\section*{Question}

I am modelling the growth of Ag on Si(111) after the first layers, when the growth front is a close-packed Ag(111) plane. A new island can continue the stacking ($ABC\,|\,A$) or take the other set of hollow sites ($ABC\,|\,B$) and so start a twin. If the wrong sites cost an energy $s$ per atom, is the ratio of faulted to normal nuclei just $e^{-s/kT}$? If not, how does it scale with driving force, temperature and flux, and where does it change from ``about half the islands'' to ``hardly any''?

\section*{Answer}

The energy in the exponent is $s$ times an effective number of atoms in the critical nucleus, and that number depends on the driving force and on $s$ itself.

\subsection*{The two barriers}

Let the driving force $D$ be the chemical potential of an adatom minus that of an atom in a normally stacked layer of the film. A faulted island gains $D-s$ per atom, with $s>0$. Give both kinds of island the same shape and edge energy, so that $n$ atoms have an edge free energy $b\sqrt n$, with $b$ and $s$ constant. The formation free energies are
\begin{equation}
G(n)=-Dn+b\sqrt n,\qquad G_f(n)=-(D-s)n+b\sqrt n .
\end{equation}
Treating $n$ as continuous, we find the maxima, for $D>s$, at
\begin{equation}
n^*=\frac{b^2}{4D^2},\qquad n_f^*=\frac{b^2}{4(D-s)^2},
\end{equation}
with heights
\begin{equation}
G^*=\frac{b^2}{4D}=n^*D,\qquad G_f^*=G^*\,\frac{D}{D-s}.
\end{equation}
The premises of continuous size and activated nucleation are $n^*\gg1$, that is $D\ll b/2$, and $G^*\gg kT$. With equal prefactors, the ratio of faulted to normal nucleation rates is
\begin{equation}\label{eq:ratio}
R=e^{-L},\qquad L=\frac{G^*s}{(D-s)\,kT}=\frac{s}{kT}\sqrt{n^*n_f^*}.
\end{equation}
The effective number of atoms is thus the geometric mean of the two critical sizes. For $D\le s$, $G_f$ rises with $n$ without bound, and there is no critical faulted nucleus.

The faulted fraction of nuclei is $f=1/(1+e^L)$. It behaves as $1/2-L/4$ for small $L$ and as $e^{-L}-e^{-2L}$ for large $L$, so we define the crossover by $L=1$.

\subsection*{Dimensional analysis}

The four energies $b$, $D$, $s$ and $kT$ form three independent ratios. Equation~\eqref{eq:ratio} needs just two combinations:
\begin{equation}
g=\frac{G^*}{kT},\qquad x=\frac sD,\qquad L=\frac{gx}{1-x}.
\end{equation}
At fixed $x$ the penalty $L$ is proportional to $g$, and hence to $b^2$: doubling the edge energy raises $R$ to the fourth power.

\subsection*{Small and large fault cost}

Hold $g$ fixed. For $x\ll1$,
\begin{equation}
L=\frac{n^*s}{kT}\,\bigl(1+x+x^2+\dots\bigr).
\end{equation}
The leading term $gx$ is the cost of moving a normal critical nucleus onto the wrong sites. The corrections come from the larger size of the faulted nucleus, $n_f^*=n^*/(1-x)^2$. At the other end, $L=g/(1-x)-g$ has a simple pole at $x=1$, so $R$ vanishes faster than any power of $1-x$.

Two crossovers lie between these ends. The penalty reaches $L=1$ at
\begin{equation}
x_1=\frac1{1+g}=\frac1g-\frac1{g^2}+\dots
\end{equation}
The linear estimate $e^{-gx}$ exceeds $R$ by the factor $\exp[gx^2/(1-x)]$, which reaches $e$ at
\begin{equation}
x_2=\frac{\sqrt{1+4g}-1}{2g}=\frac1{\sqrt g}-\frac1{2g}+\dots
\end{equation}
For $g\gg1$ we have $x_1\ll x_2\ll1$. Twins are therefore suppressed at a fault cost far below $D$, and the linear estimate of $R$ fails while $x$ is still small.

\subsection*{Small and large driving force}

Changing $D$ changes both $g$ and $x$. To isolate it, define an energy $D_0$ by
\begin{equation}
D_0^2=\frac{b^2s}{4kT},\qquad L=\frac{D_0^2}{D(D-s)}.
\end{equation}
The two limits are
\begin{equation}
L=\begin{cases}
\dfrac{D_0^2}{s(D-s)}-\dfrac{D_0^2}{s^2}+\dots, & D-s\ll s,\\[2ex]
\dfrac{D_0^2}{D^2}\Bigl(1+\dfrac sD+\dots\Bigr), & s\ll D\ll b/2.
\end{cases}
\end{equation}
Since $L$ falls monotonically with $D$, stronger driving gives a larger share of twins. A chosen penalty $L$ is reached at
\begin{equation}\label{eq:DL}
D_L=\frac s2+\sqrt{\frac{s^2}{4}+\frac{D_0^2}{L}}.
\end{equation}
Call the value for $L=1$ the crossover $D_c$. There $g=D_c/s-1$, and
\begin{equation}
D_c=\begin{cases}
D_0+\dfrac s2+\dfrac{s^2}{8D_0}+\dots, & D_0\gg s,\\[2ex]
s+\dfrac{D_0^2}{s}+\dots, & D_0\ll s.
\end{cases}
\end{equation}
The second branch has $g\simeq D_0^2/s^2\ll1$, which violates the premise of a high barrier. Within the premises the crossover therefore scales as $b\sqrt{s/kT}$. At that point $\sqrt{n^*n_f^*}=kT/s$, so a large critical nucleus also requires $s\ll kT$.

\subsection*{Temperature and flux}

For dilute adatoms of coverage $\theta$, $D=kT\ln S$, where $S=\theta/\theta_{\rm eq}$ is the ratio to the equilibrium coverage. At fixed $D$ the penalty scales as $1/T$. At fixed $S$,
\begin{equation}
L=\frac{b^2s}{4(kT)^3\ln^2S}\Bigl(1-\frac{s}{kT\ln S}\Bigr)^{-1},
\end{equation}
which scales as $T^{-3}$ for $kT\ln S\gg s$ and diverges on cooling to $kT=s/\ln S$.

To bring in the flux $F$ (monolayers per unit time), take an island-free terrace of width $w$, without desorption, between steps that hold $\theta=\theta_{\rm eq}$. With diffusion coefficient $\kappa$ and distance $z$ from the centre, the steady equation $\kappa\theta''=-F$ gives $\theta=\theta_{\rm eq}+F(w^2/4-z^2)/2\kappa$. At the centre,
\begin{equation}\label{eq:flux}
D=kT\ln\Bigl(1+\frac F{F_0}\Bigr),\qquad F_0=\frac{8\kappa\theta_{\rm eq}}{w^2}.
\end{equation}
A critical faulted nucleus exists above the flux $F_0(e^{s/kT}-1)$, which is $F_0s/kT$ to first order. For $F\gg F_0$ and $D\gg s$, the penalty falls as $1/\ln^2(F/F_0)$.

\subsection*{Relaxing the two equalities}

\emph{Prefactors.} Let islands grow by single atoms, attached at a rate $a_0\sqrt n$ proportional to the perimeter, and let their equilibrium density be $N_0e^{-G(n)/kT}$, with $a_0$ and $N_0$ common to both stackings. The steady Becker--D\"oring rate $J$, in continuum form, is a Gaussian integral in $\sqrt n$:
\begin{equation}
\frac{a_0N_0}{J}=\int_0^\infty\frac{e^{G(n)/kT}}{\sqrt n}\,dn
=\sqrt{\frac{\pi kT}{D}}\;e^{g}\bigl(1+\operatorname{erf}\sqrt g\bigr).
\end{equation}
Replacing $D$ by $D-s$, and $g$ by $g_f=g/(1-x)$, gives
\begin{equation}
\frac{J_f}{J}=e^{-L}\sqrt{1-x}\;\frac{1+\operatorname{erf}\sqrt g}{1+\operatorname{erf}\sqrt{g_f}}.
\end{equation}
The last factor tends to 1 for $g\gg1$. The square root adds $-\tfrac12\ln(1-x)$ to $L$. Because $-\ln(1-x)<x/(1-x)$, this addition is less than $L/2g$.

\emph{Edges.} If the faulted island has the edge coefficient $b(1+\eta)$, then $G_f^*=G^*(1+\eta)^2/(1-x)$, and $L$ changes by the fraction $(2\eta+\eta^2)/x$. Equation~\eqref{eq:ratio} thus needs $|\eta|\ll x/2$. The penalty vanishes at $\eta=\sqrt{1-x}-1\simeq-x/2$.

\subsection*{Numbers for a model Ag(111) front}

Take hexagonal islands with an edge energy $\varepsilon$ per atomic spacing. A hexagon with sides of $m$ spacings covers $n=3m^2$ sites and has perimeter $6m$, so $b=2\sqrt3\,\varepsilon$. Assume $\varepsilon$ = 0.2 eV and $s$ = 3 meV, and a film thick enough that neither depends on the Si beneath. The results belong to this model. At $T$ = 500 K we have $kT$ = 43.1 meV, $b$ = 0.693 eV and $D_0$ = 91.4 meV.

\begin{center}
\begin{tabular}{cccccc}
\hline
$D$ (meV) & $n^*$ & $g$ & $x$ & $L$ & $R$\\
\hline
25 & 192 & 111 & 0.12 & 15.2 & 2.5 × 10⁻⁷\\
50 & 48 & 55.7 & 0.060 & 3.56 & 0.029\\
75 & 21.3 & 37.1 & 0.040 & 1.55 & 0.21\\
100 & 12 & 27.9 & 0.030 & 0.861 & 0.42\\
\hline
\end{tabular}
\end{center}

The first row has $x>x_2$, and the linear estimate overshoots $R$ there by a factor of 6.2. The middle rows lie between $x_1$ and $x_2$, and the last has $x<x_1$. Every entry for $R$ is below the single-atom factor $e^{-s/kT}$ = 0.933.

The crossover lies at $D_c$ = 92.9 meV, where $n^*$ = 13.9 and $g$ = 30.0. There the prefactor adds 0.016 to $L=1$, whereas a faulted edge cheaper by 1.6\% would cancel the barrier difference.

Below the crossover the ratio $R$ falls ever more steeply as the driving force is lowered, from $1/e$ at $D_c$ to 2.5 × 10⁻⁷ at $D$ = 25 meV, far under the single-atom factor $e^{-s/kT}$. The figure shows $R$ against $D$ on a logarithmic scale, for $T$ = 500 K, $\varepsilon$ = 0.2 eV and $s$ = 3 meV. The linear estimate $e^{-gx}$ follows $R$ closely near $D_c$ but overshoots it at weak driving, because it ignores the larger size of the faulted nucleus.

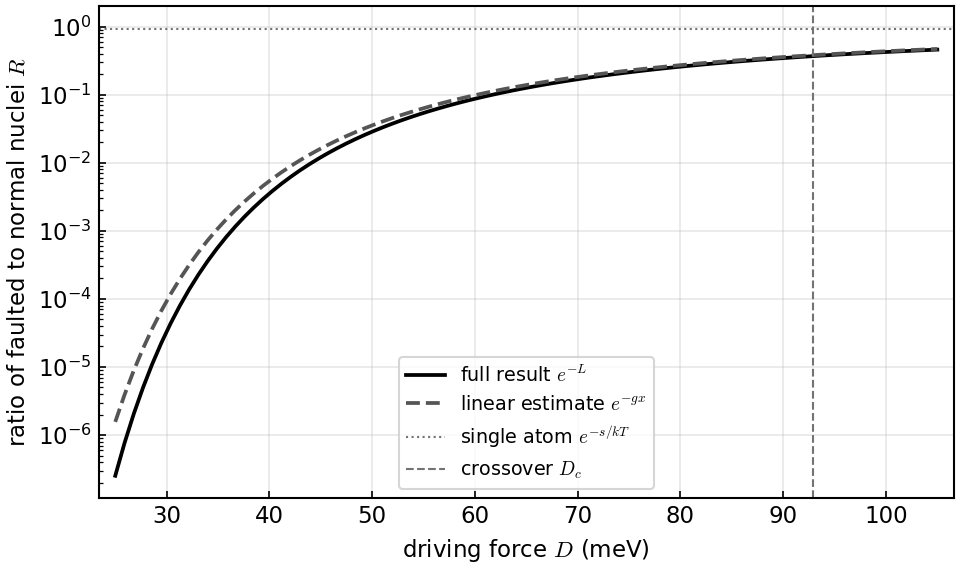

By Eq.~\eqref{eq:flux}, the crossover corresponds to $F/F_0$ = 7.64. Lowering the faulted fraction at the terrace centre from its crossover value of 0.27 to 0.01 requires $L$ = 4.60. Equation~\eqref{eq:DL} then gives $D$ = 44.2 meV, or $F/F_0$ = 1.79: a flux lower by a factor of 4.3 at the same temperature and terrace width.